# Thermal runaway threshold for a deposit in a reactive cleaning gas

## 1. Statement

A deposit that reacts exothermically with a cleaning gas warms up, and the warming speeds the reaction. Let $q_0$ be the heat released per area at the wall temperature $T_0$, $E$ the molar activation energy, $R$ the gas constant and $U$ the heat-loss coefficient. Under the premises below, and to leading order in $RT_0/E$, the deposit has no slow steady state when

$$\psi\equiv\frac{q_0E}{URT_0^2}>\frac1e ,\tag{1}$$

and the limiting temperature rise of a slow steady state is

$$\Delta T_*=\frac{RT_0^2}{E}.\tag{2}$$

Here $e$ is the base of natural logarithms. A steady state is called *slow* if it lies on the branch that starts from $T=T_0$ at $q_0=0$ and along which the temperature rises continuously with $q_0$. *Thermal runaway* is the heating that takes place when no slow steady state exists.

### Premises

- **P1, one temperature.** The deposit and the wall beneath it have a single absolute temperature $T$, uniform over the surface, and a constant heat capacity $C$ per area. This is the sense in which the deposit is thin.
- **P2, Arrhenius heat release.** The surface recedes at the speed $v(T)=v_0\exp[(E/R)(1/T_0-1/T)]$, with constant $E>0$. The molar density $\rho$ of the deposit and the heat $Q>0$ released per mole of it are constant. The heat release per area is $q=\rho Qv$, so that $q_0=\rho Qv_0$.
- **P3, no depletion.** The reacting area and the gas composition at the surface stay constant, and the deposit is not etched through.
- **P4, linear loss.** Heat leaves at the rate $U(T-T_0)$ per area, with constant $U>0$. The surroundings are held at $T_0$, which is also the temperature of the wall when the reaction starts at time $t=0$.

These premises give the heat balance

$$C\frac{dT}{dt}=q_0\exp\left[\frac ER\left(\frac1{T_0}-\frac1T\right)\right]-U(T-T_0).\tag{3}$$

### Threshold at finite activation energy

Put $\varepsilon=RT_0/E$. For $0<\varepsilon<1/4$, a slow steady state of (3) exists if and only if $\psi\le\psi_c$, and its temperature rise is at most $\Delta T_c$, where

$$\psi_c=w^2e^{-w},\qquad \Delta T_c=w^2\Delta T_*,\qquad w=\frac{2}{1+\sqrt{1-4\varepsilon}}.\tag{4}$$

For small $\varepsilon$ these expressions become

$$\psi_c=\frac1e\left[1+\varepsilon+\tfrac32\varepsilon^2+O(\varepsilon^3)\right],\qquad \frac{\Delta T_c}{\Delta T_*}=1+2\varepsilon+5\varepsilon^2+O(\varepsilon^3),\tag{5}$$

whose leading terms are (1) and (2). For $\psi<\psi_c$ the slow state is stable, and the deposit approaches it from $T_0$. For $\psi>\psi_c$ the solution of (3) climbs beyond the temperature $E/(2R)$. For $\varepsilon\ge1/4$ the steady temperature is a continuous function of $q_0$ and there is no threshold.

### Operating limits

In a steady state $\rho Qv=U(T-T_0)$. The largest etch rate of a slow state is therefore

$$v_{\max}=\frac{U\,\Delta T_c}{\rho Q}.\tag{6}$$

If $v_0$ is proportional to the partial pressure $p$ of the cleaning gas, so is $\psi$. An operating point $(p,\psi)$ then reaches the threshold, at fixed $T_0$ and $U$, at the pressure $p_c=p\,\psi_c/\psi$.

To find the limit on the wall temperature at fixed pressure, write $q(T)=q_\infty e^{-E/RT}$, with $q_\infty=q_0e^{E/RT_0}$ independent of the wall temperature. Provided that $UE/(Rq_\infty)<4/e^2$, the highest wall temperature below $E/(4R)$ with a slow state is

$$T_{0c}=\frac ER\left(\frac1y-\frac1{y^2}\right),\qquad y^2e^{-y}=\frac{UE}{Rq_\infty},\qquad y>2.\tag{7}$$

## 2. Values for a model deposit

The model is a thick polysilicon deposit inside a quartz tube, etched by the reaction $\mathrm{Si}+2\,\mathrm{F_2}\to\mathrm{SiF_4}$. The tube wall is treated as planar. All material and kinetic parameters are assumed round values, so the results belong to the model and are not data on the real materials.

The assumed values are $E$ = 80 kJ/mol, $Q$ = 1600 kJ/mol, $\rho$ = 0.08 mol/cm³ and $U$ = 50 W/(m² K). The operating point is $T_0$ = 600 K with an F₂ partial pressure of 2 kPa. The etch rate there is assumed to be $v_0$ = 4 nm/s and to be proportional to the pressure.

These inputs give $q_0$ = 512 W/m², $\varepsilon$ = 0.0624 and $\psi$ = 0.274. In the table, the leading-order column uses $1/e$ for $\psi_c$ and $\Delta T_*$ for $\Delta T_c$, and its critical wall temperature is the one at which $\psi=1/e$. The last column uses (4) and (7).

| Quantity | Leading order | Finite $\varepsilon$ |
|---|---|---|
| Threshold value of $\psi$ | 0.368 | 0.393 |
| Limiting temperature rise (K) | 37.4 | 43.0 |
| Critical heat release $q_0$ (W/m²) | 688 | 736 |
| Critical F₂ pressure (kPa) | 2.69 | 2.87 |
| Largest slow etch rate (nm/s) | 14.6 | 16.8 |
| Critical wall temperature at the operating pressure (K) | 612.9 | 616.0 |

The operating point lies below both thresholds, and the slow solution of (3) is 15.2 K above $T_0$. Raising the pressure by 44 percent, or the wall temperature by 16 K, brings the model to the threshold.

## 3. Reduced heat balance

Both derivations use the variables

$$\theta=\frac{T-T_0}{\Delta T_*},\qquad \tau=\frac{Ut}{C}.$$

Since $\Delta T_*=\varepsilon T_0$, the temperature is $T=T_0(1+\varepsilon\theta)$, and the exponent in (3) is

$$\frac ER\left(\frac1{T_0}-\frac1T\right)=\frac1\varepsilon\left(1-\frac1{1+\varepsilon\theta}\right)=\frac{\theta}{1+\varepsilon\theta}.$$

Dividing (3) by $U\Delta T_*$ and noting that $\psi=q_0/(U\Delta T_*)$ gives

$$\frac{d\theta}{d\tau}=\psi f(\theta)-\theta,\qquad f(\theta)=\exp\frac{\theta}{1+\varepsilon\theta},\qquad \theta(0)=0.\tag{8}$$

For $\psi>0$ every steady state has $\theta>0$, because $\psi f$ is positive. As $\varepsilon\to0$ at fixed $\theta$, the factor $f$ tends to $e^\theta$, and the steady balance becomes

$$\theta=\psi e^\theta.\tag{9}$$

Equation (9) is called the *exponential balance* below.

## 4. First derivation: turning point of the steady-state curve

This route finds the value of $\psi$ that makes each temperature steady, locates the maximum of that function, and reads the motion from the sign of $d\theta/d\tau$.

**Step 1. The steady-state curve.** Equation (8) factors as

$$\frac{d\theta}{d\tau}=G(\theta)=f(\theta)\,[\psi-\Psi(\theta)],\qquad \Psi(\theta)=\theta\exp\left(-\frac{\theta}{1+\varepsilon\theta}\right).\tag{10}$$

The steady states are the solutions of $\Psi(\theta)=\psi$. The deposit warms where $\Psi<\psi$ and cools where $\Psi>\psi$. The curve starts at $\Psi(0)=0$. For $\varepsilon>0$ it grows without bound at large $\theta$, because $f<e^{1/\varepsilon}$.

**Step 2. Its turning points.** The logarithmic derivative is

$$\frac{\Psi'}{\Psi}=\frac1\theta-\frac1{(1+\varepsilon\theta)^2}=\frac{\varepsilon^2\theta^2-(1-2\varepsilon)\theta+1}{\theta(1+\varepsilon\theta)^2}.\tag{11}$$

The quadratic in the numerator has the discriminant $(1-2\varepsilon)^2-4\varepsilon^2=1-4\varepsilon$. For $\varepsilon\ge1/4$ it does not change sign, and $\Psi$ increases strictly. Each $\psi$ then has one steady state, which varies continuously with $\psi$, and there is no threshold.

For $\varepsilon<1/4$ there are two turning points. Write $u=T/T_0=1+\varepsilon\theta$. By (11) a turning point has $\theta=u^2$, and inserting this into the definition of $u$ gives

$$u=1+\varepsilon u^2.\tag{12}$$

With $s=\sqrt{1-4\varepsilon}$, the two roots are

$$w=\frac{1-s}{2\varepsilon}=\frac2{1+s},\qquad w_+=\frac{1+s}{2\varepsilon}.$$

The turning points lie at $\theta_c=w^2$ and $\theta_+=w_+^2$. Their temperatures are $(1-s)E/(2R)$ and $(1+s)E/(2R)$, one on each side of $E/(2R)$. The function $\Psi$ rises on $0<\theta<\theta_c$, falls on $\theta_c<\theta<\theta_+$ and rises again beyond $\theta_+$.

**Step 3. The threshold.** The first rising part of the curve starts from $\theta=0$ at $\psi=0$, so it is the slow branch. It ends at $\theta_c$, where the exponent in (10) has the magnitude $\theta_c/(1+\varepsilon\theta_c)=w^2/w=w$. Hence

$$\psi_c=\Psi(\theta_c)=w^2e^{-w},\qquad \Delta T_c=\theta_c\,\Delta T_*=w^2\Delta T_*.$$

The slow branch takes each value of $\psi$ from $0$ to $\psi_c$ once, and it takes no larger value. This proves (4).

The maximum of $\Psi(\theta)$, where the slow branch ends, moves from $1/e$ at $\theta=1$ for $\varepsilon\to0$ to $\psi_c$ = 0.393 at $\theta_c$ = 1.15 for the model deposit with $\varepsilon$ = 0.0624, and it flattens into an inflection at $\varepsilon=1/4$. The horizontal line of the operating point, $\psi$ = 0.274, meets the model curve at the slow state $\theta$ = 0.407 and again on the falling part, and the two crossings merge when $\psi$ is raised to $\psi_c$. The second turning point of the model curve lies far beyond the plotted range, at $\theta_+$ = 224.

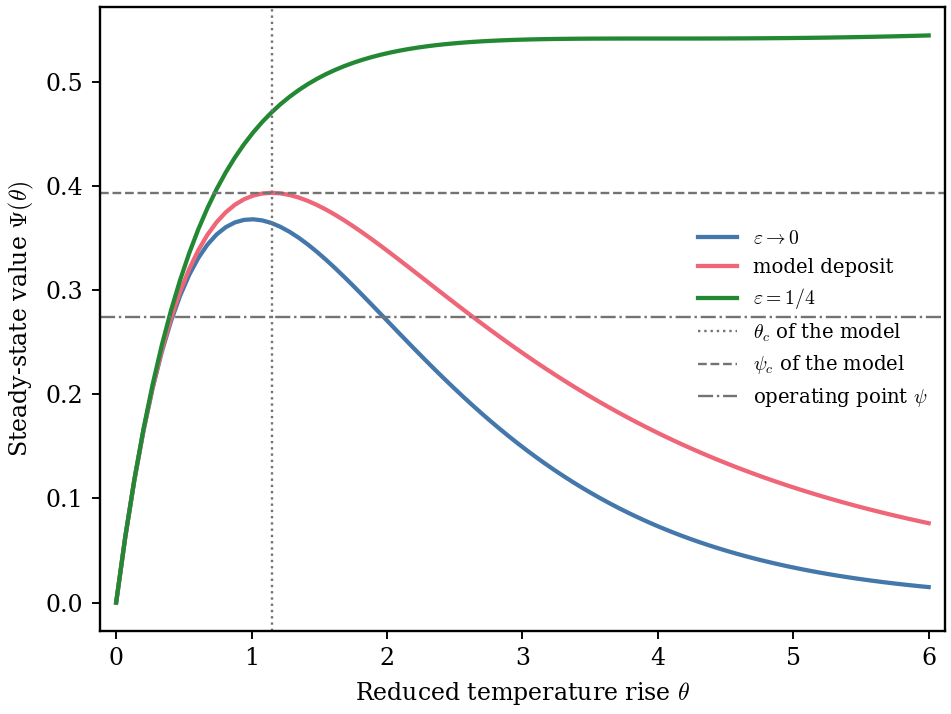

**Step 4. Stability and runaway.** A small displacement from a steady state $\theta_s$ varies as $e^{\sigma\tau}$, with

$$\sigma=G'(\theta_s)=-f(\theta_s)\Psi'(\theta_s)=\frac1U\frac{dq}{dT}-1.\tag{13}$$

The first form follows from (10) with $\Psi(\theta_s)=\psi$, and the second from (3). States on the rising parts of the curve are thus stable, and states on the falling part are unstable. At a turning point $dq/dT=U$, so the heat-release curve is tangent to the heat-loss line.

For $\psi\le\psi_c$, the function $G$ is positive between $0$ and the slow state. The solution of (8) rises monotonically and cannot cross that state, because solutions of a differential equation with a smooth right side are unique. A bounded monotonic solution tends to a zero of $G$, so it tends to the slow state.

For $\psi>\psi_c$, one has $\Psi<\psi$ on the whole closed interval $0\le\theta\le\theta_+$. There $G$ has a positive minimum, and the solution passes $\theta_+$ in a finite time. The temperature therefore exceeds $E/(2R)$, and the one remaining steady state lies beyond $\theta_+$. This is the runaway.

**Step 5. Large activation energy.** Iterating (12) from $u=1$ gives $w=1+\varepsilon+2\varepsilon^2+O(\varepsilon^3)$. Its square is $\theta_c=1+2\varepsilon+5\varepsilon^2+O(\varepsilon^3)$. With $\eta=w-1$,

$$\ln\psi_c=2\ln(1+\eta)-1-\eta=-1+\eta-\eta^2+O(\eta^3)=-1+\varepsilon+\varepsilon^2+O(\varepsilon^3).$$

Exponentiating gives (5). In the limit $\varepsilon\to0$, $\psi_c\to1/e$ and $\theta_c\to1$, which are (1) and (2). At the limiting state the etch rate exceeds $v_0$ by the factor $f(\theta_c)=e^w$, which tends to $e$.

For $0<\varepsilon<1/4$ the root $w$ lies between $1$ and $2$, where $w^2e^{-w}$ is increasing. Hence $\psi_c>1/e$, and the condition $\psi\le1/e$ guarantees a slow state throughout this range.

**Step 6. The limit on the wall temperature.** Consider wall temperatures below $E/(4R)$, so that $\varepsilon<1/4$. By Steps 2 and 4, the slow states are then the steady states with $T<E/(2R)$ and $dq/dT\le U$. The wall temperature that makes $T$ steady is $T_0=T-q(T)/U$, which increases with $T$ as long as $dq/dT<U$. With $y=E/(RT)$,

$$\frac{dq}{dT}=\frac{qE}{RT^2}=\frac{Rq_\infty}{E}\,y^2e^{-y}.$$

This slope increases with $T$ for $y>2$, where $y^2e^{-y}$ takes all values between $0$ and $4/e^2$. The highest wall temperature with a slow state in the range considered is therefore reached when the slope equals $U$, which is the condition on $y$ in (7). At that point $q/U=RT^2/E$, so $T_{0c}=T-RT^2/E$. Substituting $T=E/(Ry)$ completes (7).

## 5. Second derivation: convergence of the feedback series

This route builds the temperature rise from successive rounds of heating and finds the threshold as the radius of convergence of a power series. Steps 1 to 4 treat the exponential balance (9), and Step 5 carries the result to the Arrhenius law.

**Step 1. Successive rounds of heating.** The heat released at $T_0$ sustains the reduced rise $\psi$. The heat released at that higher temperature sustains the rise $\psi e^\psi$, and so on. This defines the sequence

$$x_0=0,\qquad x_{k+1}=\psi e^{x_k}.\tag{14}$$

Call a number $x\ge0$ a *barrier* for $\psi$ if $x\ge\psi e^x$, that is, if the loss at the rise $x$ is at least as large as the release. Every solution of (9) is a barrier.

A barrier bounds the whole sequence. Indeed $x_0\le x$, and $x_k\le x$ implies $x_{k+1}=\psi e^{x_k}\le\psi e^x\le x$.

**Step 2. The series.** The Lagrange inversion theorem applies to an equation $\theta=\psi\,\phi(\theta)$ in which $\phi$ is analytic at $0$ and $\phi(0)\ne0$. It states that one analytic solution $S(\psi)=\sum_{n\ge1}a_n\psi^n$ with $S(0)=0$ exists near $\psi=0$, with

$$a_n=\frac1{n!}\left[\frac{d^{\,n-1}}{dx^{n-1}}\,\phi(x)^n\right]_{x=0}.$$

For $\phi(x)=e^x$ the bracket is $n^{n-1}$, and so

$$S(\psi)=\sum_{n=1}^\infty\frac{n^{n-1}}{n!}\,\psi^n=\psi+\psi^2+\tfrac32\psi^3+\tfrac83\psi^4+\cdots.\tag{15}$$

Two facts connect this series with the sequence (14). First, each $x_k$ is an entire function of $\psi$ with non-negative Taylor coefficients, because exponentiation and multiplication by $\psi$ preserve both properties.

Second, $x_k$ agrees with $S$ through the order $\psi^k$. This is true for $k=0$. If $x_k-S=O(\psi^{k+1})$, then

$$x_{k+1}-S=\psi\left(e^{x_k}-e^{S}\right)=O(\psi^{k+2}),$$

which proves it for all $k$.

The function $x_k$ thus consists of the first $k$ terms of (15) plus non-negative terms. If $\psi>0$ has a barrier $x$, it follows that

$$\sum_{n=1}^k a_n\psi^n\le x_k\le x\qquad\text{for every }k.\tag{16}$$

The partial sums are increasing and bounded. The existence of a barrier therefore forces the series to converge, with $S(\psi)\le x$.

**Step 3. The threshold.** The ratio of successive coefficients is

$$\frac{a_{n+1}}{a_n}=\frac{(n+1)^n}{(n+1)!}\,\frac{n!}{n^{n-1}}=\left(1+\frac1n\right)^{n-1}\longrightarrow e.\tag{17}$$

By the ratio test the series converges for $\psi<1/e$ and diverges for $\psi>1/e$. In the second case (16) rules out any barrier. The release then exceeds the loss at every temperature rise, and (9) has no solution.

At $\psi=1/e$, Stirling's formula $n!\sim\sqrt{2\pi n}\,n^ne^{-n}$ gives for the terms of the series

$$a_ne^{-n}\sim\frac1{\sqrt{2\pi}\,n^{3/2}}.\tag{18}$$

Their sum is finite. By the Weierstrass test the series converges uniformly on $0\le\psi\le1/e$, and $S$ is continuous there.

The functions $S$ and $\psi e^S$ are analytic for $|\psi|<1/e$ and agree near $0$, so they agree on the whole disc. By continuity they also agree at $\psi=1/e$. Hence $S(\psi)$ solves (9) for $0\le\psi\le1/e$, and by (16) it is the smallest solution. It rises continuously from $S(0)=0$, so it is the slow state. The exponential balance thus has a slow state if and only if $\psi\le1/e$, which is (1).

**Step 4. The limiting rise.** Differentiating $S=\psi e^S$ for $0<\psi<1/e$ gives $\psi S'=S+S\,\psi S'$, or

$$1-S=\frac{S}{\psi S'},\qquad \psi S'=\sum_{n=1}^\infty n\,a_n\psi^n.\tag{19}$$

By (18), the terms of the last series at $\psi=1/e$ fall off as $n^{-1/2}$, so their sum diverges. All terms are positive, and therefore $\psi S'\to\infty$ as $\psi$ rises to $1/e$. Since $S$ stays bounded, (19) gives $1-S\to0$, and

$$S(1/e)=\sum_{n=1}^\infty\frac{n^{n-1}e^{-n}}{n!}=1.\tag{20}$$

The limiting rise is $\theta=1$, that is, $T-T_0=RT_0^2/E$, which is (2).

There is no other barrier at $\psi=1/e$. One below $1$ is excluded by (16). If there were one above $1$, strict convexity of the exponential would make the barrier inequality strict midway between it and $1$. The midpoint would then be a barrier for some $\psi>1/e$, contrary to Step 3.

**Step 5. Passage to the Arrhenius law.** Fix a number $M\ge1$ and put $m=1+\varepsilon M$. On the interval $0\le\theta\le M$ the factor $f$ lies between two exponentials:

$$e^{\theta/m}\le f(\theta)\le e^\theta.\tag{21}$$

Let $0<\psi\le1/e$. The net heating $\psi f(\theta)-\theta$ is positive at $\theta=0$. At $\theta=S(\psi)$ it is at most $\psi e^S-S=0$, by the upper bound. The intermediate value theorem then gives a steady state of (8) with $\theta\le S(\psi)\le1$.

Conversely, let (8) have a steady state with $\theta\le M$. The lower bound gives

$$\frac\theta m\ge\frac\psi m\,e^{\theta/m},\tag{22}$$

so $\theta/m$ is a barrier for $\psi/m$. Step 3 then requires $\psi/m\le1/e$. The largest value $\psi_M$ of $\psi$ that admits a steady state with $\theta\le M$ therefore obeys

$$\frac1e\le\psi_M\le\frac{1+\varepsilon M}{e}.\tag{23}$$

For each fixed $M$, both bounds tend to $1/e$ as $\varepsilon\to0$. Now take steady states with $\theta\le M$ and $\psi\ge1/e$. By (22), any limit point of their $\theta$ as $\varepsilon\to0$ is a barrier for $1/e$, and by Step 4 it equals $1$. This establishes (1) and (2) for the Arrhenius law in the limit of large activation energy.

## 6. What each route assumes

### Premises common to both

Both routes start from (3) and so rest on P1 to P4. Premises P1 and P3 place separate conditions on the thickness $d$ of the deposit.

**Thickness as a thermal resistance.** Suppose that the heat is released at the gas-facing surface and leaves through the deposit, through a wall of thickness $L$, and across an outer boundary with heat-transfer coefficient $h$. Let the conductivities $\lambda_d$ of the deposit and $\lambda_w$ of the wall be constant, and hold $d$ fixed. In steady planar conduction the same flux crosses each layer, so the temperature drops add:

$$\frac1U=\frac d{\lambda_d}+\frac L{\lambda_w}+\frac1h.\tag{24}$$

With $T$ read as the surface temperature, the steady form of (3) is unchanged. The threshold (4) therefore holds for a deposit with an internal temperature gradient when $U$ is taken from (24). The single temperature of P1 is used for the time dependence.

For the model, take $d$ = 50 µm and the assumed values $L$ = 2 mm, $\lambda_d$ = 20 W/(m K) and $\lambda_w$ = 1.5 W/(m K), with $U$ as before. The deposit carries the fraction $Ud/\lambda_d$ of the temperature drop, or 0.0125 percent, and the wall carries 6.67 percent. Removing the whole deposit changes $1/U$ by the first of these fractions.

**Thickness as a store of reactant.** Above the threshold, (8) gives $dt=(C/U)\,d\theta/(\psi f-\theta)$, and the etch rate is $v=\psi f\,U\Delta T_*/(\rho Q)$. The time $t_1$ needed to reach a rise $\theta_1$ and the thickness $d_1$ etched in that time are

$$t_1=\frac CU\int_0^{\theta_1}\frac{d\theta}{\psi f-\theta},\qquad d_1=\frac{C\,\Delta T_*}{\rho Q}\int_0^{\theta_1}\frac{\psi f\,d\theta}{\psi f-\theta}.\tag{25}$$

Premise P3 requires $d>d_1$ for the runaway to reach $\theta_1$.

For the model, assume $C$ = 4000 J/(m² K) and raise the F₂ pressure to 4 kPa, so that $\psi$ = 0.547, above the threshold. A rise of 200 K is reached after 378 s, when 12.8 µm of the 50 µm has been etched. The model deposit is thus thick enough to sustain the runaway through a rise of 200 K while carrying less than a thousandth of the thermal resistance.

Premise P3 also requires the gas supply to replace the fluorine consumed. At the limiting slow state of the model this demand is $2\rho v_{\max}$ = 0.00269 mol of F₂ per square metre and second.

### The first route

The first route uses the differentiability of the rate law to locate the turning points, and its Arrhenius form to reduce their position to the quadratic (12). It needs $\varepsilon<1/4$ for the turning points to exist. Smallness of $\varepsilon$ enters in Step 5, where (4) is expanded.

Its statements on stability and on the course of the runaway use the single first-order equation (8), and hence P1 with $C>0$. The value of $C$ sets the time scale $C/U$ and drops out of the threshold. The route yields the threshold at finite $\varepsilon$, the stability of each branch and the limit (7) on the wall temperature.

### The second route

The second route uses the steady balance alone, so it needs no heat capacity and makes no statement about time. The index $k$ in (14) counts rounds of feedback.

It relies on three properties of $e^x$. The function is increasing, which lets a barrier bound the sequence. Its Taylor coefficients are non-negative, which turns divergence of the series into absence of a steady state. It is strictly convex, which makes the barrier at $\psi=1/e$ unique.

The Arrhenius factor $f$ lacks the second property. Its Taylor series has the radius of convergence $1/\varepsilon$, set by the singularity at $\theta=-1/\varepsilon$. By Pringsheim's theorem, non-negative coefficients would require a singularity at $\theta=+1/\varepsilon$, where $f$ is analytic. The route therefore reaches the Arrhenius law through the comparison (21), and it needs $\varepsilon M\ll1$ for the bounds (23) to be close together.

For the model, $M=2$ lies between $\theta_c$ and $\theta_+$, so $\psi_M$ is the threshold of the slow branch. The second route places it between 0.368 and 0.414, and the first gives 0.393. At the operating point the series (15) bounds the steady temperature rise from above by 15.5 K, and the slow branch of (10) gives 15.2 K.